# A force that doesn't turn the velocity

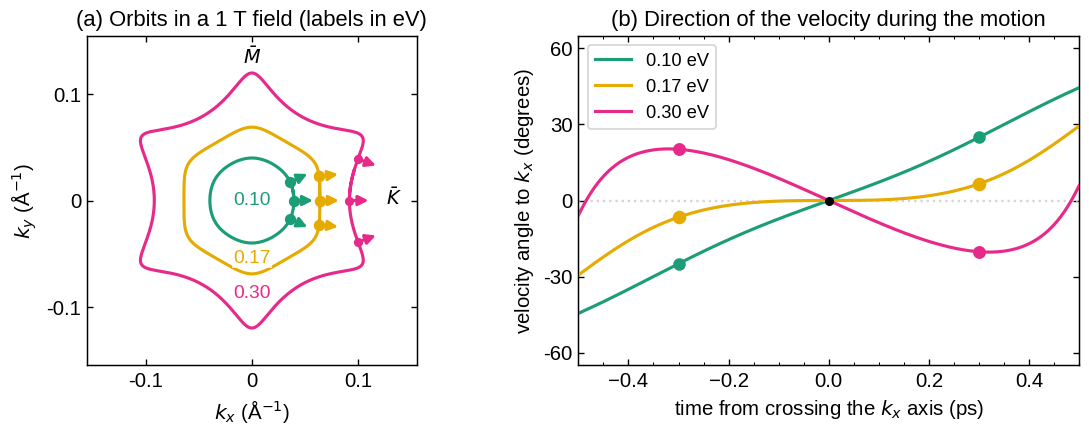

Fresh orbits for electrons on a Bi₂Te₃ surface, from a simple model: a cone of energies with the lowest-order sixfold warping. One curve in (b) runs level through the black dot. For a moment that electron's velocity stops turning, in a steady 1 T field. Why?

Perhaps the magnetic force fades there. Force is $\hbar$ times the rate at which the wave vector $k$ changes, so I can check it in (a). From the middle dot to the upper one takes 0.3 ps:

- teal orbit: $0.018/0.3 \approx 0.06$ Å⁻¹ per ps
- the orbit with the level curve: $0.023/0.3 \approx 0.08$ Å⁻¹ per ps

So the force is there, and it's stronger than on the teal orbit, whose velocity turns steadily.

Then it must be the shape. Velocity points where energy climbs fastest in $k$, at right angles to the orbit drawn in (a). Find the orbit's right-hand side: $k$ slides along it, but at the middle of a straight edge the perpendicular keeps its direction. The force changes $k$ and leaves the velocity alone.

If that's right, a side that bends inwards should turn the velocity backwards. The magenta arrows, followed from bottom to top, do exactly that.